Dear colleague,

Two silver contacts on an illuminated GaAs junction, both wetted by the same silver-ion solution, form a closed circuit. The junction makes the p-side metal positive. Silver dissolves there as Ag⁺, and silver deposits on the n-side contact. The transfer current $I$ follows a fractional power of the light:

$$I=I_0\left(\frac{I_L}{I_s}\right)^{\gamma},\qquad \gamma=\frac{m k T}{e\,(b_a+b_c)},\qquad I_0\ll I\ll I_L .$$

Below I derive this twice, first from terminal laws and then from carrier and ion rates.

## Conventions and common premises

$I$ is positive when it leaves the p-side metal, crosses the solution and enters the n-side metal. $I_L$ is the photocurrent, $I_s$ the saturation current of the junction and $m$ its quality factor. All are total currents, not densities. $I_0$ is the exchange current of each contact; the two contacts have equal wetted areas and equal surfaces. The Tafel slopes $b_a$ (dissolution) and $b_c$ (deposition) are positive voltages per factor $\mathrm e$ in current. A slope $B$ quoted per decade enters as $b=B/\ln 10$.

Both routes take a steady state, a photocurrent independent of the junction voltage, ohmic metal–semiconductor contacts, and equal ion activity at both contacts. Ohmic drops are neglected, and silver transfer is the sole electrode reaction. The exponent $\gamma$ is held fixed when limits are taken.

## Route 1: the voltage loop

The junction supplies the photocurrent less its forward diode current. With $V$ the voltage of the p side relative to the n side,

$$I=I_L-I_s\left(e^{eV/mkT}-1\right)
\quad\Longrightarrow\quad
V=\frac{mkT}{e}\ln\!\left(1+\frac{I_L-I}{I_s}\right).$$

The contacts consume this voltage. In the Tafel range the magnitudes of their overpotentials are

$$\eta_a=b_a\ln\frac{I}{I_0},\qquad \eta_c=b_c\ln\frac{I}{I_0}.$$

The two contacts have the same equilibrium potential against the solution, because metal and ion activity are the same. These potentials cancel around the loop, and $V=\eta_a+\eta_c$. Hence

$$(b_a+b_c)\ln\frac{I}{I_0}=\frac{mkT}{e}\ln\!\left(1+\frac{I_L-I}{I_s}\right).$$

Dividing by $b_a+b_c$ and exponentiating gives

$$\frac{I}{I_0}=\left(1+\frac{I_L-I}{I_s}\right)^{\gamma}
=\left(\frac{I_L}{I_s}\right)^{\gamma}\left(1-\frac{I-I_s}{I_L}\right)^{\gamma}.$$

Now use the two inequalities. Since $I\gg I_0$, the first bracket equals $(I/I_0)^{1/\gamma}\gg1$, so $I_L-I\gg I_s$ and therefore $I_L\gg I_s$. Since also $I\ll I_L$, the last factor tends to one. What remains is the stated law.

For one-electron transfer in a single symmetric step, $b_a=b_c=2kT/e$. The sum is $4kT/e$ and $\gamma=m/4$. With $m=1$ the current grows as the fourth root of the photocurrent.

The loop also shows what happens when the contacts have different exchange currents, $I_{0a}$ for dissolution at the p side and $I_{0c}$ for deposition at the n side. Then $V=b_a\ln(I/I_{0a})+b_c\ln(I/I_{0c})$, and solving for $I$ in the same limit, with $I$ far above both exchange currents, gives

$$I=I_{0a}^{\,b_a/(b_a+b_c)}\,I_{0c}^{\,b_c/(b_a+b_c)}\left(\frac{I_L}{I_s}\right)^{\gamma}.$$

The exponent is unchanged, and $I_0$ is replaced by a weighted geometric mean.

## Route 2: counting carriers and ions

This route uses neither the diode equation nor the Tafel law. It starts from the rates at which electron–hole pairs recombine and ions cross the metal surface.

**Pairs in the semiconductor.** Let $F_n$ and $F_p$ be the quasi-Fermi levels of electrons and holes, each flat from its contact through the junction. For Boltzmann statistics the carrier concentrations obey

$$np=n_i^2\Lambda,\qquad \Lambda=e^{(F_n-F_p)/kT}.$$

Let recombination be proportional to $(np)^{1/m}$; $m=1$ means a rate proportional to the pair product. In the dark at equilibrium, $\Lambda=1$ and recombination balances thermal generation. Call either of these rates, times $e$, $I_s$. Under light, recombination becomes $I_s\Lambda^{1/m}$. Pairs arrive by light and by thermal generation, and they leave by recombination or by driving one silver ion through the cell:

$$I_L+I_s=I_s\Lambda^{1/m}+I .$$

**Ions at the n-side contact.** Let the electron level in this metal lie $kT\,w_n$ above its value in equilibrium with the dissolved ions. The reaction $\mathrm{Ag^+}+e^-\to\mathrm{Ag}$ then releases this additional free energy. Let the deposition barrier fall by $s_c kT\,w_n$ and the dissolution barrier rise by $s_a kT\,w_n$. Rates proportional to $e^{-\Delta G^\ddagger/kT}$, equal to $I_0/e$ at equilibrium, give

$$I=I_0\left(e^{s_c w_n}-e^{-s_a w_n}\right).$$

**Ions at the p-side contact.** Here the electron level lies $kT\,w_p$ below equilibrium, and the roles interchange:

$$I=I_0\left(e^{s_a w_p}-e^{-s_c w_p}\right).$$

For a single one-electron step, detailed balance requires the ratio of opposing rates to be $e^{w}$, so $s_a+s_c=1$. The next steps keep both numbers general and positive.

**Joining the counts.** Ohmic contacts carry $F_n$ and $F_p$ into the two metals. Both metals refer to the same ion equilibrium, so $\ln\Lambda=w_n+w_p$. For $I\gg I_0$ each opposing term, which is at most one, is small beside $I/I_0$. Thus

$$w_n=\frac{1}{s_c}\ln\frac{I}{I_0},\qquad w_p=\frac{1}{s_a}\ln\frac{I}{I_0},$$

and their sum gives

$$I=I_0\,\Lambda^{s_as_c/(s_a+s_c)}.$$

The pair count supplies $\Lambda$. As $\Lambda\gg1$ and $I\ll I_L$, it reduces to $I_L=I_s\Lambda^{1/m}$, or $\Lambda=(I_L/I_s)^m$. Therefore

$$I=I_0\left(\frac{I_L}{I_s}\right)^{m s_as_c/(s_a+s_c)} .$$

To compare with Route 1, note that an overpotential $\eta$ shifts the electron level by $e\eta$, so $s_a=kT/(eb_a)$ and $s_c=kT/(eb_c)$. Then $1/s_a+1/s_c=e(b_a+b_c)/kT$, and the exponent is again $\gamma$.

**The two square roots.** For $s_a=s_c=\tfrac12$ the contacts share the drive equally, $w_n=w_p=\tfrac12\ln\Lambda$. Each ion rate responds to the square root of its own factor $e^{w}=\Lambda^{1/2}$. One root comes from sharing between two contacts, the other from the symmetric barrier. The opposing rates can now be kept without approximation:

$$I=I_0\left(\Lambda^{1/4}-\Lambda^{-1/4}\right),\qquad
I_L=I_s\left(\Lambda^{1/m}-1\right)+I_0\left(\Lambda^{1/4}-\Lambda^{-1/4}\right).$$

These two equations give the complete light curve of the symmetric model, with $\Lambda$ as parameter. Let $I_*$ denote the power-law value. Expanding about it, to first order in each small quantity,

$$I\simeq I_*\left[1-\frac m4\,\frac{I_*-I_s}{I_L}-\left(\frac{I_0}{I_*}\right)^2\right].$$

The first correction comes from the current drained by the transfer, less the thermal generation $I_s$; the second comes from the opposing ion rate.

**An asymmetric step.** With $s_a+s_c=1$ the exponent is $m s_a(1-s_a)$. It has its maximum $m/4$ at $s_a=\tfrac12$, so asymmetry weakens the response to light. Take an assumed $s_a=0.6$ and a current ratio $I/I_0=500$. Solving the two ion equations with their opposing terms gives $\ln\Lambda=25.9$. The limiting formula, with exponent 0.240 for $m=1$, turns this $\Lambda$ back into $I/I_0=500$.

## Where the law sits on the light scale

The condition $I\ll I_L$ selects strong light when $\gamma<1$. Setting $I=I_L$ in the power law defines a crossover photocurrent

$$I_\times=I_0\left(\frac{I_0}{I_s}\right)^{\gamma/(1-\gamma)},\qquad
\frac{I_*}{I_L}=\left(\frac{I_\times}{I_L}\right)^{1-\gamma}.$$

The fractional power therefore needs $I_L\gg I_\times$, together with $I\gg I_0$.

Suppose instead that $I_0\ll I_L\ll I_\times$. The pair count gives $I\le I_L$, so in the Tafel range recombination is at most about $I_s(I_L/I_0)^{1/\gamma}$. Divided by $I_L$, this is $(I_L/I_\times)^{(1-\gamma)/\gamma}\ll1$. Nearly every collected pair then transfers an ion, and $I\simeq I_L$. The light curve is linear below the crossover and follows the fractional power above it.

## Numbers for a model junction

Take 300 K, an absorbed optical power of 2 × 10⁻⁴ W and photons of 2 eV. The photon energy exceeds the GaAs gap of 1.42 eV (300 K, compiled value, Wing 2021), so a photon can create a pair across the gap. With an assumed collected fraction $y=0.8$ of one pair per absorbed photon,

$$I_L=\frac{y\,e\,P}{h\nu},$$

which is 8.00 × 10⁻⁵ A. At fixed $y$ and $h\nu$, $I_L$ is proportional to the optical power $P$, so the transfer current varies as $P^\gamma$.

The other model parameters are an assumed $I_s$ of 10⁻¹⁵ A, an assumed $I_0$ of 10⁻⁹ A, an assumed $m=1$ and assumed symmetric one-electron kinetics. They are not measured properties of your contacts. The law gives

- an exponent $\gamma=0.250$;
- a transfer current of 5.32 × 10⁻⁷ A;
- a junction voltage, $(mkT/e)\ln(I_L/I_s)$, of 0.649 V;
- a crossover photocurrent of 1.00 × 10⁻⁷ A.

Here $I$ is more than a hundred times $I_0$ and less than a hundredth of $I_L$. The quasi-Fermi splitting $eV$ is below the gap, so there is no population inversion across the gap.

Each transferred electron removes one silver atom from the p-side contact. With an atomic mass $M$ of 107.87 amu, the mass lost in a time $t$ is $MIt/e$. In 3600 s the model loses 2.14 × 10⁻⁹ kg from that contact and gains the same mass on the other.

The complete symmetric rate equations test the power law at three light levels:

| $I_L$ (A) | $I$ from complete rates (A) | $I$ from power law (A) |
|---:|---:|---:|
| 10⁻⁸ | 9.99 × 10⁻⁹ | 5.62 × 10⁻⁸ |
| 8.00 × 10⁻⁵ | 5.31 × 10⁻⁷ | 5.32 × 10⁻⁷ |
| 0.00128 | 1.06 × 10⁻⁶ | 1.06 × 10⁻⁶ |

The first row lies below the crossover. There the power law exceeds the photocurrent and does not apply, while the complete rates give a current within one percent of $I_L$. Between the second and third rows the light increases sixteenfold and the current doubles to within half a percent.

The complete symmetric rates are compared with the power law and with the line $I=I_L$ as the photocurrent varies, at fixed $I_s=10^{-15}$ A, $I_0=10^{-9}$ A and $m=1$. The complete curve follows $I=I_L$ well below the crossover at $I_\times=1.00 \times 10^{-7}$ A, bends over around it, and approaches the power law well above it.

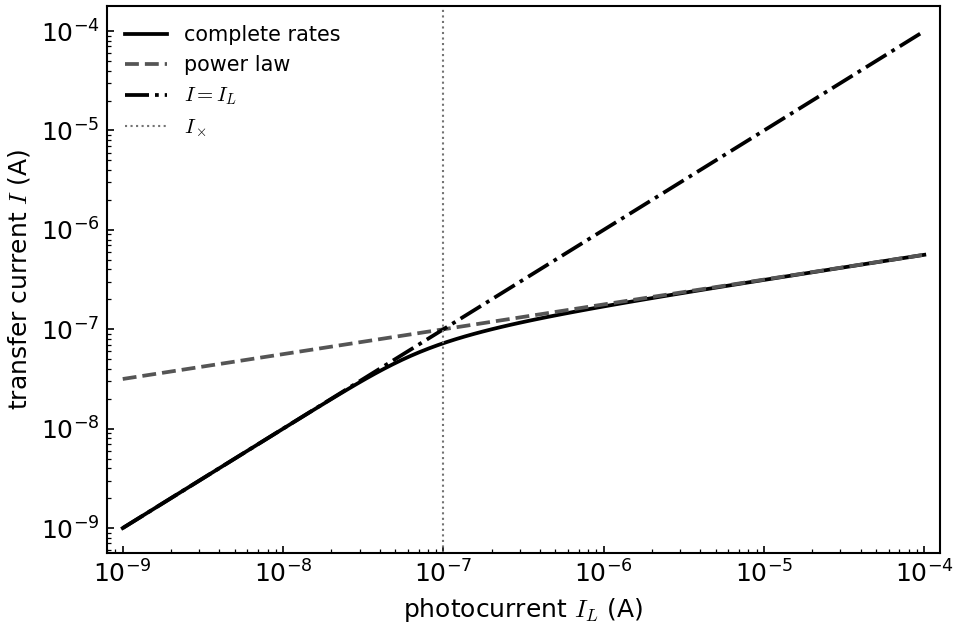

For your data, plot $\ln I$ against $\ln I_L$ above the crossover. The slope is $\gamma$. The intercept is $\ln I_0-\gamma\ln I_s$, so this plot fixes the combination $I_0/I_s^\gamma$, and a separate value of $I_s$ is needed to obtain $I_0$.

## What each route assumes

**Route 1** takes the diode equation and two Tafel lines as given terminal laws. The lines must hold at the operating current and extrapolate to the same $I_0$ at zero overpotential. The slopes can be measured quantities; no mechanism for them is required. Because the Tafel form omits the opposing reaction, this route does not describe currents near $I_0$.

**Route 2** assumes Boltzmann carriers, flat quasi-Fermi levels, recombination proportional to $(np)^{1/m}$, and ion barriers that shift linearly with the electron level. From these it obtains the exponential laws that Route 1 takes as input. It retains the opposing ion rates and so reaches down to the dark equilibrium. A single one-electron step with a symmetric barrier gives the value $m/4$.

Both routes need the common premises stated at the start. Under them, the general power $\gamma$ becomes the fourth root for $m=1$ and $b_a=b_c=2kT/e$.